## Appendix: Limits and scaling of rotational line strengths in the 5σ photoionisation of CO

### Premises and line strengths

The transition is CO $X\,^1\Sigma^+\to$ CO$^+\,X\,^2\Sigma^+$ by one-photon electric-dipole absorption. Both states are rigid rotors in Hund's case (b), with spin splitting unresolved. The sample is isotropic, all photoelectron directions are collected, and the electronic amplitudes do not depend on $N$ or $N^+$.

Couple the photon's unit of angular momentum and the photoelectron's $l$ to a transfer $\lambda$, so that $|l-1|\le\lambda\le l+1$. In the molecular frame its component is $\Delta\Lambda=\Lambda^+-\Lambda$. Squaring the symmetric-top matrix element, averaging over $M$ and summing over $M^+$ gives

$$\sigma(N\to N^+)=\sum_\lambda C_\lambda(2N^++1)\begin{pmatrix}N^+&\lambda&N\\-\Lambda^+&\Delta\Lambda&\Lambda\end{pmatrix}^2 .$$

Orthogonality of the 3j symbols removes interference between different $\lambda$. Constant factors are absorbed in $C_\lambda\ge0$.

A $\Sigma^+$ level has parity $(-1)^N$ and the dipole operator is odd, so $N^+-N+l$ is odd. The 3j symbol, now with a zero lower row, requires $N^++N+\lambda$ even. Hence $\lambda=l\pm1$ (for $l=0$, $\lambda=1$): even $l$ feeds odd $\Delta N=N^+-N$, and odd $l$ feeds even $\Delta N$. Since $J=N$ and $J^+=N^+\pm\frac12$, $|\Delta J|\le l+\frac32$.

### Dimensional analysis

$C_\lambda$ is an area. With $C=\sum_\lambda C_\lambda$ and $c_\lambda=C_\lambda/C$, the ratio $\sigma/C$ depends on $N$, $N^+$ and the $c_\lambda$. Rotational constants $B$ (neutral) and $B^+$ (ion), in wavenumbers, and temperature $T$ add two groups:

$$\tau=\frac{k_BT}{hcB},\qquad \delta=1-\frac{B}{B^+}.$$

The model keeps $\lambda\le2$, with assumed $c_1=$ 0.3 and $c_2=$ 0.2, leaving $c_0=$ 0.500. It also assumes $B=$ 1.9 cm$^{-1}$ and $B^+=$ 2.0 cm$^{-1}$. All numbers below belong to this model.

### Small and large $N$

Let $x=2N+1$. The 3j symbols give the weights

- $\lambda=0$: $1$ for $\Delta N=0$;
- $\lambda=1$: $\frac12(1\pm1/x)$ for $\Delta N=\pm1$;
- $\lambda=2$: $\dfrac{3(x\pm1)(x\pm3)}{8x(x\pm2)}$ for $\Delta N=\pm2$, and $\dfrac{x^2-1}{4(x^2-4)}$ for $\Delta N=0$.

At $N=0$, $N^+=\lambda$, so the lines give $c_\lambda$ directly. At large $N$ the $\Delta N\ne0$ weights approach $\frac12$ and $\frac38$ with relative correction $\Delta N/x$. The $\lambda=2$, $\Delta N=0$ weight approaches $\frac14$ with relative correction $3/x^2$. The first correction matches the leading term at $x=|\Delta N|$, which sets the crossover at $N=(|\Delta N|-1)/2$.

| $\Delta N$ | $N=0$ | $N=$ 7 | $N\to\infty$ |
|---|---|---|---|
| $-2$ | 0 | 0.0646 | 0.0750 |
| $-1$ | 0 | 0.140 | 0.150 |
| $0$ | 0.500 | 0.551 | 0.550 |
| $+1$ | 0.3 | 0.160 | 0.150 |
| $+2$ | 0.2 | 0.0847 | 0.0750 |

Entries are $\sigma/C$.

### Odd against even branches

Write the ionised orbital as $\cos\eta\,\phi_g+\sin\eta\,\phi_u$, with parity defined about the centre of mass, and let the continuum potential be inversion symmetric. Then $C_1=K_u\sin^2\eta$ and $C_0+C_2=K_g\cos^2\eta$, where $K_u$ and $K_g$ are areas. With $z=(K_u/K_g)\tan^2\eta$,

$$c_1=\frac{z}{1+z}=\begin{cases}z-z^2+\dots,&z\ll1\\1-1/z+\dots,&z\gg1.\end{cases}$$

The summed odd and even branches cross at $z=1$, for every $N$. If $K_u=K_g$ is assumed, the model's $c_1$ corresponds to $\eta=$ 33.2°.

Individual lines cross elsewhere. At fixed $c_2$, the $\Delta N=+1$ and $\Delta N=0$ lines are equal at $c_1=(1-c_2)/2=$ 0.400 for $N=0$, and at $c_1=\frac23-c_2/2=$ 0.567 for $N\to\infty$. The model's $c_1$ lies below both.

### Temperature and the rotational envelope

The weight of $N^+$ is the probability of finding it in the product state $|N0;\lambda0\rangle$. With $\mathbf K$ the angular momentum of length $\lambda$,

$$N^+(N^++1)=N(N+1)+\lambda(\lambda+1)+2\,\mathbf N\cdot\mathbf K .$$

In this state $\langle\mathbf N\cdot\mathbf K\rangle=0$ and $\langle(\mathbf N\cdot\mathbf K)^2\rangle=\frac12N(N+1)\lambda(\lambda+1)$. Define $L_k=\sum_\lambda c_\lambda[\lambda(\lambda+1)]^k$, $V=L_2-L_1^2$ and $y=N(N+1)$, with thermal mean $\bar y$ and variance $v$. The rotational contribution to the ionisation energy has mean $m$ and standard deviation $W$:

$$m=hcB^+(L_1+\delta\bar y),\qquad W=hcB^+\sqrt{2L_1\bar y+V+\delta^2v}.$$

The populations are proportional to $(2N+1)e^{-y/\tau}$.

**Cold, $\tau\ll1$.** With $q=e^{-2/\tau}$, the levels $N=0,1$ give $\bar y\simeq6q$ and $v\simeq12q$. For $V>0$,

$$W\simeq hcB^+\sqrt V\left[1+\frac{6(L_1+\delta^2)q}{V}\right].$$

**Warm, $1\ll\tau\ll2L_1/\delta^2$.** The Euler–Maclaurin formula gives the partition function $\tau+\frac13+O(1/\tau)$, so $\bar y\simeq\tau-\frac13$ and $v\simeq\tau^2$. Then

$$W\simeq hcB^+\sqrt{2L_1\tau}\left[1+\frac{V-2L_1/3}{4L_1\tau}+\frac{\delta^2\tau}{4L_1}\right].$$

**Hot, $\tau\gg1$ and $\tau\gg2L_1/\delta^2$.** Here $W\simeq hcB^+|\delta|\tau\,[1+L_1/(\delta^2\tau)]$.

The width thus passes from a constant to $T^{1/2}$ and then to $T$.

### Crossovers and numbers

- Thermal broadening equals the spread over $\lambda$ when $2L_1\bar y=V$, at $T=$ 4.87 K.
- The two terms of $m$ are equal at $\tau\simeq L_1/|\delta|+\frac13$, or $T=$ 99.3 K.
- Equating the leading terms $2L_1\tau$ and $\delta^2\tau^2$ gives $T=$ 3940 K.

At 300 K, $\tau=$ 110. The population, treated as continuous in $N$, peaks at $N=\sqrt{\tau/2}-\frac12=$ 6.91, nearest the tabulated $N=$ 7. The envelope has $m=$ 1.80 meV and $W=$ 5.14 meV. This temperature lies between the first and last crossovers, in the $T^{1/2}$ regime.

The width $W$ from the full thermal sum is plotted against temperature, together with the largest of the cold, warm and hot leading terms, for fixed $c_1=$ 0.3, $c_2=$ 0.2, $B=$ 1.9 cm$^{-1}$ and $B^+=$ 2.0 cm$^{-1}$. It is flat at the lowest temperatures, follows the $T^{1/2}$ law between the two marked crossovers, and bends towards the linear law beyond the last. The full result departs most visibly from the leading terms near these crossovers, where two contributions are comparable.

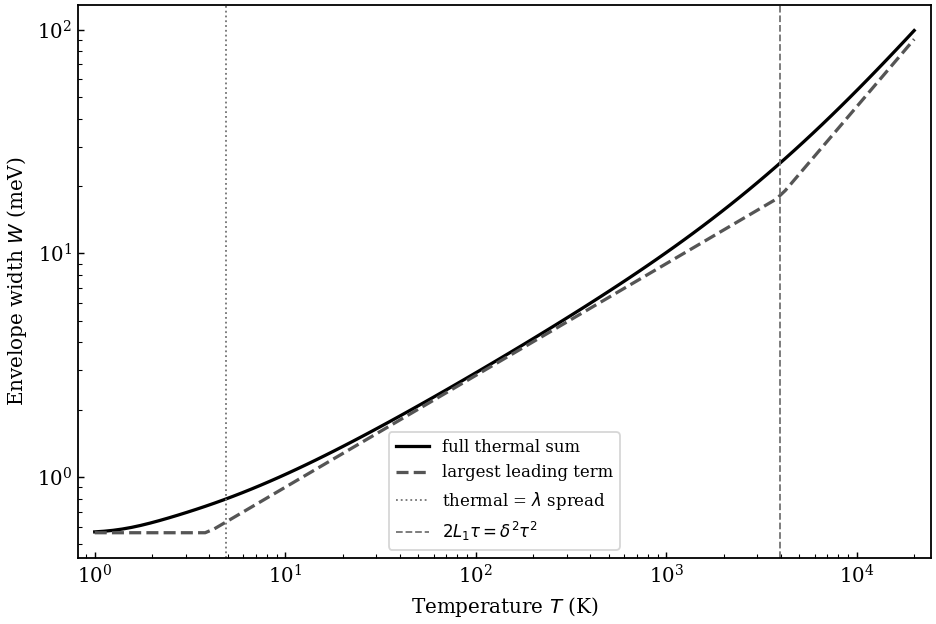

